**Conventions.** A is the host, B a substitutional solute in an fcc metal, and V the vacancy. Fluxes obey $J_i=\sum_j L_{ij}X_j$ with $J_V=-J_A-J_B$. Each rate belongs to one specific vacancy jump:

- $w_0$: host jump away from the solute
- $w_1$: jump between two neighbour sites of the solute
- $w_2$: exchange with the solute
- $w_3$: jump that leaves the neighbour shell
- $w_4$: the reverse of $w_3$

The alloy is dilute enough that one solute and one vacancy suffice. The unit of length is half the cubic lattice parameter.

**What the sign of $L_{BV}$ says.** Write $G=L_{AB}/L_{BB}$. Then $L_{BV}=-(L_{AB}+L_{BB})=-L_{BB}(1+G)$. A force $X_V$ on the vacancies alone gives $J_V=L_{VV}X_V$ and $J_B=L_{BV}X_V$, with $L_{VV}>0$. The solute therefore follows the vacancies when $G<-1$.

**Where $F$ enters.** Let $U(s)$ be the expected later displacement of B along $x$ when the vacancy sits at $s$ relative to B. It is odd in $x$. On the neighbour shell, where $x=0,\pm1$, it equals $ux$. Seven $w_3$ jumps leave a site with $x=1$. Define $F$ by $\sum U=7(1-F)u$ over their end points. Balancing all jumps from that site gives

$$u=\frac{w_2}{2w_2+2w_1+7Fw_3},\qquad f_B=1-2u=\frac{2w_1+7Fw_3}{2w_2+2w_1+7Fw_3}.$$

Eight shell sites have $x=\pm1$, each with occupancy $p$. Up to a common factor, $L_{BB}=8pw_2f_B=8pu(2w_1+7Fw_3)$.

**The skipped step in $L_{AB}$.** No jump moves A and B together, so $L_{AB}$ is pure correlation. By detailed balance, "A first" and "B first" contribute equally. With the same factor, $L_{AB}$ is twice the sum of occupancy × $U$ × vacancy drift by host jumps.

- At a shell site with $x=1$ the drift is $3w_3-2w_1$.
- An outer site at $x$ with $n$ neighbours on the shell has drift $-(w_4-w_0)nx/2$, because the centroid of those neighbours lies at half its position vector.

Counting the links between shell and outer sites from either end gives $\sum nxU/2=56(1-F)u$. With $p_0w_4=pw_3$, where $p_0$ is the outer occupancy,

$$G=\frac{6w_3-4w_1+14w_3(1-F)(w_0/w_4-1)}{2w_1+7Fw_3}.$$

**Dimensional analysis.** $G$ is dimensionless and $w_2$ has cancelled. Two groups remain, $r=w_1/w_3$ and $\xi=w_4/w_0$, with $F=F(\xi)$:

$$G=-2+\frac{B}{2r+7F},\qquad B=28F-8+\frac{14(1-F)}{\xi}.$$

The pair binding free energy $k_BT\ln(w_4/w_3)$ is not one of these groups. Multiply $w_1$ and $w_3$ by the same small factor: the binding grows and $G$ stays put. Tight binding alone does not force $G\to-2$; $r\to\infty$ at fixed $\xi$, or $\xi\to\infty$ at fixed $r$, does.

**Small and large $r$.** At fixed $\xi$ the hyperbola gives

$$G\simeq-2+\frac{B}{7F}-\frac{2B}{(7F)^2}\,r\quad(r\to0),\qquad G\simeq-2+\frac{B}{2r}\quad(r\to\infty).$$

The regimes meet at $r=7F/2$. Drag sets in at a different place, $2r+7F=B$, which means $r>r^*$ with

$$r^*=\frac{13}{2}+(1-F)\left(\frac7\xi-\frac{21}{2}\right).$$

**$F$ is a quadratic form.** Let $M$ be the symmetric matrix of unit-rate jumps among outer sites, $N$ the diagonal matrix of the numbers $n$, and $b=Nx/2$. Balance at the outer sites reads $(M+\xi N)U=\xi ub$. Hence

$$1-F=\frac{\xi}{56}\,b^{T}(M+\xi N)^{-1}b .$$

For numbers, take a cube with faces at $|x|,|y|,|z|=6$ and count a vacancy that reaches a face as lost. $M$ is then positive definite. It follows that $1-F$ rises with $\xi$ while $(1-F)/\xi$ falls, so $r^*$ falls steadily as $\xi$ grows. As a check on the cube, equal rates give $f_B=$ 0.7830, against the fcc tracer correlation factor 0.7815 of the infinite lattice.

**Small $\xi$ is not pair theory.** Expanding the quadratic form,

$$1-F\simeq k\xi-k_2\xi^2,\qquad r^*\simeq\frac{13}{2}+7k-\left(\frac{21k}{2}+7k_2\right)\xi,$$

with $k=b^TM^{-1}b/56=$ 0.42 and $k_2=b^TM^{-1}NM^{-1}b/56=$ 0.27. Lidiard's pair theory sets $F=1$ outright and gets $r^*=13/2$. The limit $\xi\to0$ also has $F\to1$, but $(1-F)/\xi$ stays finite and the threshold tends to 9.4. The two thresholds agree at $\xi=2/3$, whatever the value of $F$ there.

**Large $\xi$.** A vacancy that has just left the shell now returns at its next jump, so $U\to ux/2$ on the sites with $n>0$. Since $\sum nx^2/4=40$, $F\to2/7$. The next order is

$$F\simeq\frac27+\frac c\xi,\qquad r^*\simeq-1+\frac{5+21c/2}{\xi},\qquad G\simeq-2+\frac{5+14c}{(1+r)\,\xi}.$$

Here $c=v^TMv/56=$ 1.6, where $v=x/2$ on sites with $n>0$ and $Mv=0$ on the other outer sites. The leading forms $k\xi$ and $5/7$ of $1-F$ cross at $\xi=5/(7k)=$ 1.7. The threshold $r^*$ reaches zero at $\xi=$ 18; above that, drag occurs for every $r$.

Against the constant threshold $13/2$ of pair theory, the full $r^*$ from the cube falls steadily when plotted over $\xi$. Pair theory puts the onset of drag too low for $\xi<2/3$ and too high for $\xi>2/3$. Drag occurs for $r$ above the full curve, so where that curve lies below zero no positive $r$ escapes it.

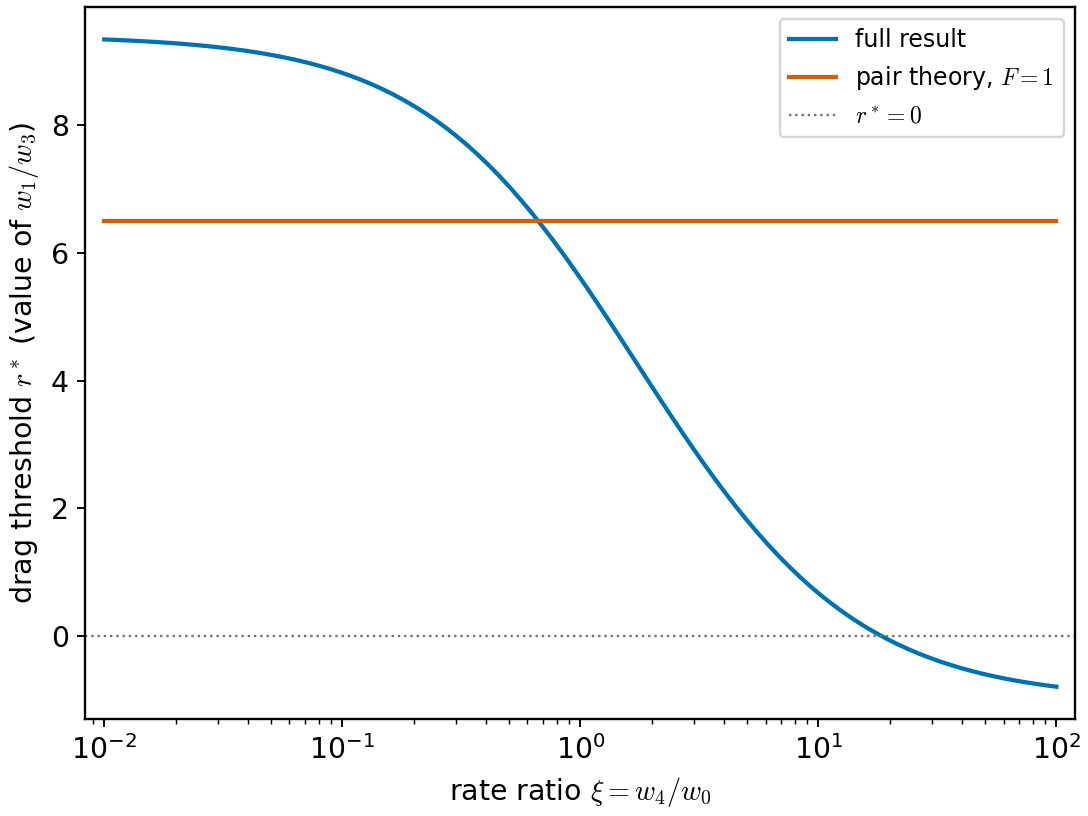

| $\xi$ | $F$ | $r^*$ |
|---|---|---|
| 1/10 | 0.96 | 8.8 |
| 2/3 | 0.81 | 6.5 |
| 1 | 0.75 | 5.6 |
| 5 | 0.49 | 1.8 |
| 40 | 0.32 | −0.50 |

**Numbers for a metal line.** Take a model fcc wiring metal with a dilute solute at 500 K. The barriers for $w_0$ to $w_4$ are assumed to be 0.70, 0.65, 0.60, 0.75 and 0.68 eV, with one common prefactor. Then $r=$ 10.2, $\xi=$ 1.59 and $F=$ 0.67. The threshold is $r^*=$ 4.5, and $G=$ −1.46: the model solute is dragged. Pair theory gives $G=$ −1.27. The exchange barrier leaves $G$ alone but sets $f_B=$ 0.28.

**The crossover in temperature.** Let $E_i$ be the barrier for $w_i$. Drag ends where

$$E_3-E_1=k_BT\ln r^*(\xi),\qquad \xi=e^{(E_0-E_4)/k_BT}.$$

For $E_3>E_1$ and $E_0>E_4$, heating lowers $r$ and raises $r^*$, so they cross at most once. The model crosses at 740 K; pair theory puts the crossing at 620 K. The shift is upward because $\xi>2/3$, which lowers the threshold below $13/2$.

**Both ends of the temperature scale.** With these barrier orderings, $r$ and $\xi$ both diverge on cooling, and

$$G+2\simeq(5+14c)\,e^{-(E_3-E_1+E_0-E_4)/k_BT}.$$

In the formal limit $T\to\infty$ the common prefactor makes all rates equal. Then $G\to2/(2+7F(1))=$ 0.28, and the solute moves against the vacancies.